# Where the resistivity of a nickel germanosilicide peaks: a three-site model

**Convention.** I write the film as $\mathrm{NiSi}_{1-u}\mathrm{Ge}_u$, with $u$ the germanium fraction on the sites shared by Si and Ge. I treat it as one random solid solution for $0\le u\le 1$. The end members have resistivities $\rho_S$ (at $u=0$) and $\rho_G$ (at $u=1$), and $\Delta=\rho_G-\rho_S$. The statement I want to reproduce from a countable set of configurations is

$$\rho(u)=(1-u)\rho_S+u\rho_G+Cu(1-u),\qquad C>0,$$

with an interior maximum at $u^*=\tfrac12+\Delta/(2C)$ if and only if $|\Delta|<C$.

## Choosing the smallest ring

I need an electron whose direction can be reversed at fixed energy. On a ring of $N$ sites with hopping $-t$ the levels are $-2t\cos k$, with $k=2\pi n/N$. For $N=1$ and $N=2$ the momenta are $0$ and $\pi$, each equal to its own reverse. The first distinct pair $\pm k$ appears at $N=3$, with $k=2\pi/3$ and common energy $+t$. So I take three sites.

Each site is Ge with probability $u$ and Si with probability $1-u$, independently. A Ge site has its energy raised by $\delta>0$ relative to Si; the hopping is the same for both. With $n_j=1$ for Ge and $0$ for Si, the element that reverses the electron is

$$V=\langle -k|H|k\rangle=\frac{\delta}{3}\sum_{j=0}^{2}n_j\,e^{2ikj}.$$

The three phases sum to zero. Hence $V=0$ for a pure ring. With one Ge, a single phase survives. With two Ge, the sum is minus the missing phase. Every mixed ring therefore has

$$|V|=\frac{\delta}{3}.$$

I check this by diagonalising the ring with one Ge. The combination odd in the two Si sites stays at energy $t$. The even sector is a $2\times2$ problem, and its upper level lies above $t$ by

$$S=\frac{\delta-3t+\sqrt{(t+\delta)^2+8t^2}}{2}=\frac{2\delta}{3}+O(\delta^2/t).$$

The leading term is $2|V|$, as a degenerate pair coupled by $V$ requires. For assumed values $t=$ 1 eV and $\delta=$ 0.1 eV, the full splitting is 67.4 meV and $2|V|$ is 66.7 meV.

## From rings to a resistivity

My transport premises are these:

1. Disorder is weak, so a ring's disorder resistivity is taken to second order in the potential, $\kappa|V|^2$. The factor $\kappa>0$ holds the density of states, carrier density and mass, all taken independent of $u$.
2. Each site also brings its end-member resistivity, and a ring carries the mean of its three sites.
3. The line is a long series of independent cells of equal length and cross-section, each described by one ring. Their resistances add, so the line shows the average cell resistivity.

I define $C=\kappa\delta^2/3$. A mixed cell then has the excess $\kappa\delta^2/9=C/3$, and the cells with $m$ Ge atoms have

$$R_0=\rho_S,\quad R_1=\frac{2\rho_S+\rho_G+C}{3},\quad R_2=\frac{\rho_S+2\rho_G+C}{3},\quad R_3=\rho_G.$$

The probability of a mixed cell is

$$3u(1-u)^2+3u^2(1-u)=3u(1-u).$$

Multiplied by $C/3$, this gives $Cu(1-u)$. The mean number of Ge atoms per cell is $3u$, so the site part averages to $(1-u)\rho_S+u\rho_G$. Their sum is the $\rho(u)$ I started from, with no remainder.

## The maximum, read from the cells

The slope and curvature are

$$\rho'(u)=\Delta+C(1-2u),\qquad \rho''(u)=-2C<0.$$

The zero of the slope is $u^*=\tfrac12+\Delta/(2C)$. It lies strictly between 0 and 1 if and only if $-C<\Delta<C$, and the negative curvature makes it the maximum. Its height is

$$\rho(u^*)=\rho_S+\frac{(C+\Delta)^2}{4C}=\rho_G+\frac{(C-\Delta)^2}{4C}.$$

The cells give the existence condition a direct meaning. At the two ends,

$$\rho'(0)=3(R_1-R_0)=C+\Delta,\qquad \rho'(1)=3(R_3-R_2)=\Delta-C.$$

An interior maximum needs the first to be positive and the second negative. In words: **one foreign atom must make a pure cell more resistive at both ends of the composition range.** At the end with the higher resistivity, the foreign atom lowers the site part by $|\Delta|/3$ and adds $C/3$ of disorder. The second must win.

## Numbers for weak disorder

I set $C=$ 5 µΩ cm. With the assumed $\delta$, this fixes $\kappa=$ 1500 µΩ cm/eV². The end-member resistivities are also assumed: $\rho_S=$ 14 µΩ cm throughout, with $\rho_G=$ 17 µΩ cm in case A and 20 µΩ cm in case B. All results below belong to this model.

**Case A.** Here $\Delta=$ 3.0 µΩ cm, smaller than $C$. The maximum is at $u^*=$ 0.80, with $\rho(u^*)=$ 17.2 µΩ cm. It rises above the germanide end by 0.20 µΩ cm.

**Case B.** Here $\Delta=$ 6.0 µΩ cm, larger than $C$. The formula returns 1.1, which is no composition. The slope at $u=1$ is still positive, 1.0 µΩ cm per unit $u$, so the resistivity rises all the way and its largest value is $\rho_G$.

The case A curve turns over just before the germanide end, at the marked $u^*$, while the case B curve is still climbing when it reaches $u=1$. Both show $\rho(u)$ for $C=$ 5 µΩ cm and $\rho_S=$ 14 µΩ cm; only $\rho_G$ differs, 17 µΩ cm in case A and 20 µΩ cm in case B.

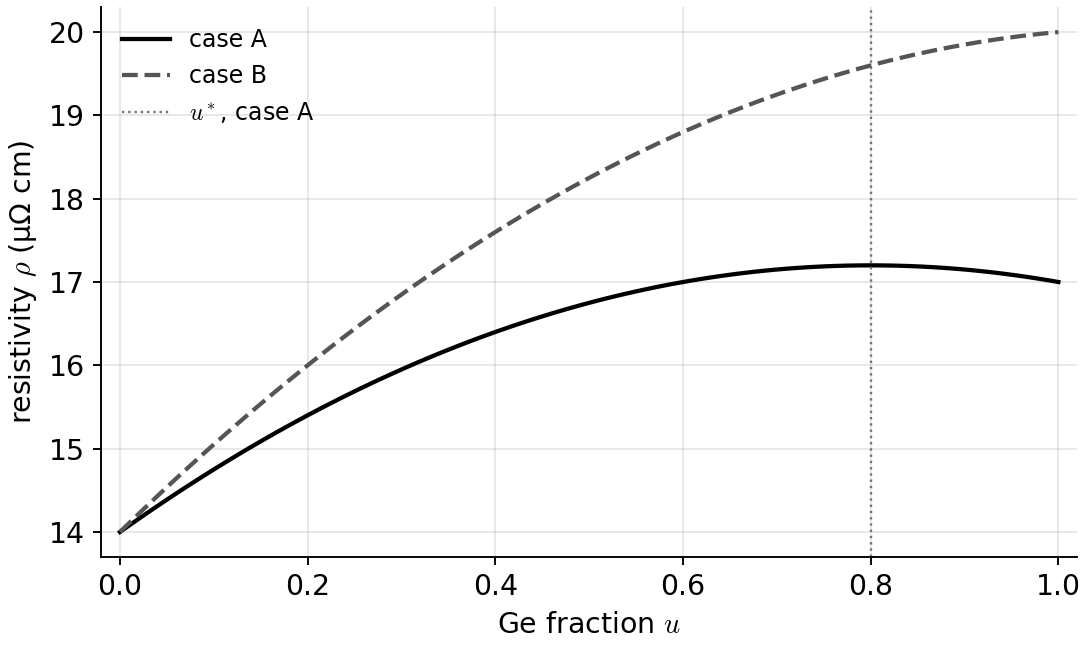

| Ge atoms in cell | Probability at $u^*$ of case A | $R_m$, case A (µΩ cm) | $R_m$, case B (µΩ cm) |
|---|---|---|---|
| 0 | 0.008 | 14.00 | 14.00 |
| 1 | 0.096 | 16.67 | 17.67 |
| 2 | 0.384 | 17.67 | 19.67 |
| 3 | 0.512 | 17.00 | 20.00 |

In case A the two-Ge cell is the most resistive of the four, above the pure germanide cell. In case B that order is reversed, and the interior maximum is gone. Weighting the case A resistivities with the listed probabilities returns $\rho(u^*)$.

The most resistive cell has Ge fraction $2/3$, yet the alloy peaks at 0.80. There is no conflict: a random alloy of mean fraction $2/3$ also contains the other three kinds of cell, and $u^*$ maximises the average over all four.

Small $C$ also makes the position sensitive. Since $\partial u^*/\partial\Delta=1/(2C)$, a change of 1 µΩ cm in the end-member difference moves the peak by 0.1 in $u$.

## Comparison with the general statement

Does the parabola depend on having three sites? For a ring of $N\ge3$ sites and a pair $\pm k$ with $e^{2ik}\ne1$, the phases $e^{2ikj}$ again sum to zero, so the mean occupation drops out of $V$. Independent sites leave the variance $u(1-u)$ of each occupation:

$$\langle|V|^2\rangle=\frac{\delta^2}{N^2}\sum_{j=0}^{N-1}u(1-u)=\frac{\delta^2u(1-u)}{N}.$$

With $C=\kappa\delta^2/N$, the average resistivity is the same function of $u$. The three-site ring thus gives the general $\rho(u)$, the same $u^*$ and the same condition $|\Delta|<C$, under the premises of independent occupation, second-order scattering, composition-independent $\kappa$ and cells in series.